# Best blackbody temperature for a 0.6 percent band at 6.7 nm

**Question.** I am sketching a laser-produced plasma source for 6.7 nm. The La/B$_4$C mirrors behind it enter my estimate as a band of full relative width 0.6 percent. For 13.5 nm and a 2 percent band I have been given two numbers: a blackbody does best at $kT$ = 23.4 eV, and then at most 1.47 percent of its radiation lies in the band. Where do these numbers come from, and what replaces them at 6.7 nm? Wien's displacement law gives me a lower temperature, 18.5 eV at 13.5 nm, so I am also unsure which quantity is being maximised.

## Answer

At 6.7 nm the best temperature is $kT$ = 47.2 eV, and the share in your band is then 0.442 percent. The quantity being maximised is the *share* of the radiated power that falls in the band, with the wavelength held fixed and the temperature varied. Wien's law answers a different question, which Problem 4 separates from this one.

The premises and conventions are these:

- The plasma surface radiates as a blackbody of one temperature $T$ into vacuum.
- $\lambda$ is the band centre, $\delta\lambda$ the full width of the band, and $b=\delta\lambda/\lambda$.
- The band is rectangular: radiation inside it counts fully, radiation outside it does not count. Mirror losses inside the band are left out of the share.
- Shares are shares of power, not of photon number.
- The reduced photon energy is $x = hc/(\lambda kT)$, so a large $x$ means a cold source.

### Problem 1. The share in a narrow band

*Show that a narrow band receives the share*
$$S=\Phi(x)\,b,\qquad \Phi(x)=\frac{15}{\pi^4}\,\frac{x^4}{e^x-1}.$$

**Solution.** Planck's law gives the power radiated per surface area and per wavelength interval, summed over the outward hemisphere:
$$M_\lambda=\frac{2\pi hc^2}{\lambda^5}\,\frac{1}{e^x-1}.$$

For the total, integrate over all wavelengths at fixed $T$. With $\lambda = hc/(xkT)$ we have $|d\lambda| = (hc/kT)\,dx/x^2$. The factor $\lambda^{-5}$ supplies $x^5$, the differential removes two powers, and
$$M=\frac{2\pi (kT)^4}{h^3c^2}\int_0^\infty\frac{x^3}{e^x-1}\,dx .$$

To do the integral, expand $1/(e^x-1)=\sum_{n\ge1}e^{-nx}$. Each term gives $\int_0^\infty x^3e^{-nx}dx=6/n^4$, and the sum is
$$\sum_{n=1}^\infty\frac{6}{n^4}=6\cdot\frac{\pi^4}{90}=\frac{\pi^4}{15}.$$
Hence $M = 2\pi^5(kT)^4/(15h^3c^2)$, which is the Stefan–Boltzmann law $M=\sigma T^4$.

For the band, take $M_\lambda$ as constant across $\delta\lambda$. Its power per area is
$$M_\lambda\,\delta\lambda=\frac{2\pi hc^2}{\lambda^4}\,\frac{b}{e^x-1}=\frac{2\pi(kT)^4}{h^3c^2}\,\frac{x^4}{e^x-1}\,b .$$
Dividing by $M$ cancels the prefactor and leaves $\Phi(x)\,b$.

The power of $x$ is four, not five, because one factor $1/\lambda$ has gone into the relative width $b$. Wavelength and temperature now enter through their product alone. Blackbody radiance is the same in all outward directions, so the same share holds for the light collected in any solid angle.

### Problem 2. The best temperature

*At fixed $\lambda$ and $b$, show that $S$ has one maximum as a function of $T$, and find its $x$.*

**Solution.** Compare how fast the band power and the total power grow with temperature. At fixed $\lambda$ the band power varies as $1/(e^x-1)$, and $x\propto1/T$. Its local exponent is therefore
$$n(x)=\frac{d\ln(M_\lambda\delta\lambda)}{d\ln T}=\frac{x\,e^x}{e^x-1}=\frac{x}{1-e^{-x}} .$$
The total grows with exponent 4, so
$$\frac{d\ln S}{d\ln T}=n(x)-4 .$$

The band power rises with temperature throughout, since $n>0$. Its share rises while $n>4$ and falls once $n<4$. The best temperature is the one at which the band momentarily follows the same $T^4$ law as the whole spectrum.

There is one such point. The derivative
$$n'(x)=\frac{e^{-x}\,(e^x-1-x)}{(1-e^{-x})^2}$$
is positive for $x>0$, because $e^x>1+x$. Also $n\to1$ as $x\to0$, and $n>x$ makes $n$ grow without bound. So $n$ passes 4 once. On the cold side of this point the share rises with $T$, and on the hot side it falls, which makes the point the global maximum.

The condition $n(x_*)=4$ reads
$$x_*=4\,(1-e^{-x_*}).$$
Written as $(x_*-4)\,e^{x_*-4}=-4e^{-4}$, it is solved by the principal branch of the Lambert function:
$$x_*=4+W_0(-4e^{-4}).$$

The fixed-point form also suits a pocket calculator. Start with $x=4$ on the right-hand side and repeat: the first two steps give 3.9267 and 3.9212. Near the root each step multiplies the error by $4e^{-x_*}=4-x_*$, which is 0.079. The root is

$x_*$ = 3.9207.

In terms of temperature, $kT_*=hc/(x_*\lambda)$, or $\lambda\,kT_*$ = 316 eV nm.

### Problem 3. The largest share

*Find the maximum of $S$ in closed form, and recover the two numbers quoted for 13.5 nm.*

**Solution.** The condition of Problem 2 removes the exponential. From $e^{-x_*}=1-x_*/4$ follows
$$e^{x_*}-1=\frac{4}{4-x_*}-1=\frac{x_*}{4-x_*},$$
and therefore
$$S_*=\Phi(x_*)\,b=\frac{15}{\pi^4}\,x_*^3\,(4-x_*)\,b .$$

The coefficient $\Phi(x_*)$ is 0.736. It contains neither the wavelength nor the temperature. Changing the wavelength moves the best temperature, while the largest share depends on the relative bandwidth alone.

At 13.5 nm the photon energy is $hc/\lambda$ = 91.8 eV. Division by $x_*$ gives $kT_*$ = 23.4 eV. With $b$ = 2 percent the largest share is 1.47 percent. Both quoted numbers are confirmed.

### Problem 4. Why Wien's law gives another temperature

*Suppose the temperature is chosen so that $M_\lambda$, plotted against wavelength, peaks at the band centre. How far is this from $T_*$, and what does it cost?*

**Solution.** Wien's law holds $T$ fixed and varies $\lambda$. Then $\lambda^{-5}\propto x^5$, and the function to maximise is $x^5/(e^x-1)$. The steps of Problem 2 carry over with 5 in place of 4:
$$n(x_W)=5,\qquad x_W=5\,(1-e^{-x_W}),$$
with the nonzero root $x_W$ = 4.9651.

At a given band centre the two temperatures have the ratio
$$\frac{T_W}{T_*}=\frac{x_*}{x_W},$$
which is 0.790. The Wien choice is the colder one.

To find the cost, use $e^{x_W}-1=x_W/(5-x_W)$, which follows from the condition for $x_W$ as before. The share relative to its maximum is
$$\frac{\Phi(x_W)}{\Phi(x_*)}=\frac{x_W^3\,(5-x_W)}{x_*^3\,(4-x_*)},$$
or 0.893. Placing the spectral peak on the band thus gives up 10.7 percent of the attainable share.

The two criteria differ in what is held fixed. Wien's law compares equal *absolute* intervals $\delta\lambda$ at different wavelengths in one spectrum. The source problem compares one interval in spectra of different temperature, each divided by its own total. If one instead moves a band of fixed *relative* width through a single spectrum, the share is again $\Phi(x)\,b$, and the optimum returns to $x_*$.

### Problem 5. How closely must the temperature be met?

*Expand $S$ about its maximum, and find the temperature window for a relative loss of 1 percent.*

**Solution.** Let $u=\ln(T/T_*)$, so that $x=x_*e^{-u}$. Problem 2 gave $d\ln S/du=n(x)-4$. A second derivative gives
$$\frac{d^2\ln S}{du^2}=-x\,n'(x)=-\frac{x\,(1-e^{-x}-x\,e^{-x})}{(1-e^{-x})^2}.$$
At the maximum, insert $1-e^{-x_*}=x_*/4$ and $e^{-x_*}=1-x_*/4$. The numerator becomes $x_*^2(x_*-3)/4$ and the denominator $x_*^2/16$, so the second derivative is $-4(x_*-3)$. Hence
$$\ln\frac{S}{S_*}=-2\,(x_*-3)\,u^2+O(u^3).$$

A small relative loss $\eta$ then corresponds, to this order, to
$$|u|=\sqrt{\frac{\eta}{2(x_*-3)}} .$$
For $\eta$ = 1 percent this is $|u|$ = 0.0737, or a temperature error of about 7.4 percent either way.

Larger errors call for the full ratio $\Phi(x_*T_*/T)/\Phi(x_*)$:

| $T/T_*$ | $S/S_*$ |
|---|---|
| 1/2 | 0.311 |
| 4/5 | 0.905 |
| 5/4 | 0.919 |
| 2 | 0.506 |

In both pairs of the table, being too cold by a given factor costs more than being too hot by the same factor.

### Problem 6. Does the finite bandwidth matter?

*Problem 1 took the spectrum as constant across the band. Find the leading correction at $T=T_*$ for a band that extends from $\lambda(1-b/2)$ to $\lambda(1+b/2)$.*

**Solution.** Let $\lambda'=s\lambda$ be a wavelength inside the band. Its reduced photon energy is $x_*/s$, and the interval $d\lambda'$ has relative width $ds/s$. The full share is therefore
$$S_{\rm full}=\int_{1-b/2}^{1+b/2}\Phi\!\left(\frac{x_*}{s}\right)\frac{ds}{s}.$$

Set $s=1+\varepsilon$. The argument $x_*/s$ is that of Problem 5 with $u=\ln s$, and $u^2=\varepsilon^2+O(\varepsilon^3)$. So
$$\Phi\!\left(\frac{x_*}{s}\right)=\Phi(x_*)\left[1-2(x_*-3)\,\varepsilon^2+O(\varepsilon^3)\right].$$
Multiplication by $1/s=1-\varepsilon+\varepsilon^2+O(\varepsilon^3)$ gives
$$\Phi\!\left(\frac{x_*}{s}\right)\frac1s=\Phi(x_*)\left[1-\varepsilon+(7-2x_*)\,\varepsilon^2+O(\varepsilon^3)\right].$$

The odd powers cancel in the symmetric integral, and $\int_{-b/2}^{b/2}\varepsilon^2d\varepsilon=b^3/12$. The result is
$$S_{\rm full}=\Phi(x_*)\,b\left[1+\frac{7-2x_*}{12}\,b^2+O(b^4)\right].$$

Since $2x_*>7$, the narrow-band formula slightly overestimates the share. The relative correction is −2.80 × 10⁻⁵ for the 2 percent band and −2.52 × 10⁻⁶ for the 0.6 percent band. Neither changes the three figures quoted for the shares.

### Problem 7. The source at 6.7 nm

*For $\lambda$ = 6.7 nm and $b$ = 0.6 percent, find (a) the best temperature, (b) the largest share, (c) the power that the surface must radiate, and (d) the share if the plasma is left at the best temperature for 13.5 nm.*

**Solution.**

**(a)** The photon energy is $hc/\lambda$ = 185 eV. Dividing by $x_*$ gives

$kT_*$ = 47.2 eV, or $T_*$ = 5.48 × 10⁵ K.

By Problem 5, the window for a relative loss of 1 percent is about 3.5 eV to either side.

**(b)** The largest share is

$S_*=\Phi(x_*)\,b$ = 0.736 × 0.6 percent = 0.442 percent.

For each watt in the band, the surface radiates 226 W in total. Compared with the 2 percent band at 13.5 nm, the best share is smaller by the factor 0.300. This factor is the ratio of the two relative bandwidths; the shorter wavelength itself takes nothing from the share.

The share $S=\Phi(x)\,b$ is plotted against $kT$ for the 2 percent band at 13.5 nm and the 0.6 percent band at 6.7 nm, with wavelength and relative width held fixed along each curve. Each curve has one maximum, at $kT_*$ = 23.4 eV for the longer wavelength and 47.2 eV for the shorter, where the narrower band has the lower peak.

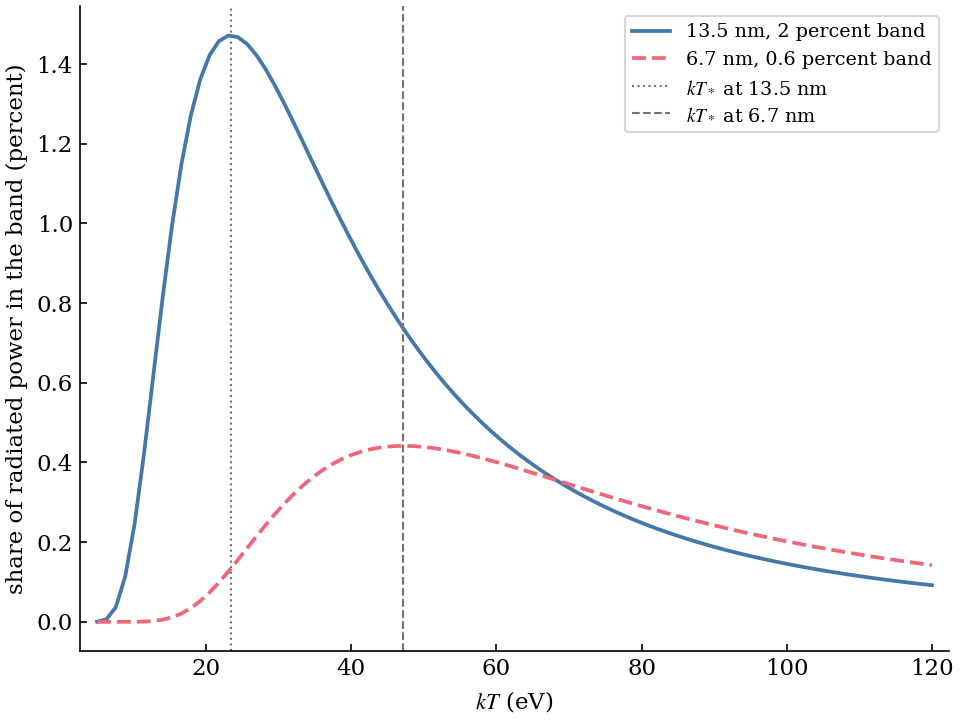

**(c)** The shorter wavelength is paid for in temperature. Since $T_*\propto1/\lambda$, the total exitance at the optimum obeys $\sigma T_*^4\propto\lambda^{-4}$. The exitance in the band is this total times $S_*$:

| Quantity | 13.5 nm, 2 percent | 6.7 nm, 0.6 percent |
|---|---|---|
| Best $kT$ (eV) | 23.4 | 47.2 |
| Largest share (percent) | 1.47 | 0.442 |
| Total exitance (W/cm²) | 3.10 × 10¹⁰ | 5.10 × 10¹¹ |
| In-band exitance (W/cm²) | 4.56 × 10⁸ | 2.25 × 10⁹ |

The total exitance rises by the factor 16.5. In a steady model where the laser is the one energy input, radiation is the one loss, and both pass through the same area, the absorbed laser intensity must equal this total. The conversion from absorbed laser power to in-band power is then $S_*$ itself.

The in-band exitance rises too, by the factor
$$\left(\frac{\lambda_1}{\lambda_2}\right)^4\frac{b_2}{b_1},$$
where 1 denotes the longer and 2 the shorter wavelength. Its value is 4.94. At its optimum, each square centimetre of the 6.7 nm source emits more useful power, but it requires a still larger increase in total power.

**(d)** At $kT$ = 23.4 eV, the reduced photon energy for 6.7 nm is $x$ = 7.90. The share is then $\Phi(x)\,b$ = 0.133 percent, which is 0.302 of the largest share. At this point the band power grows with the local exponent $n(x)$ = 7.90, well above the 4 of the total. Heating therefore raises the share until $kT$ reaches 47.2 eV, where the two exponents meet and the band holds its largest share, 0.442 percent.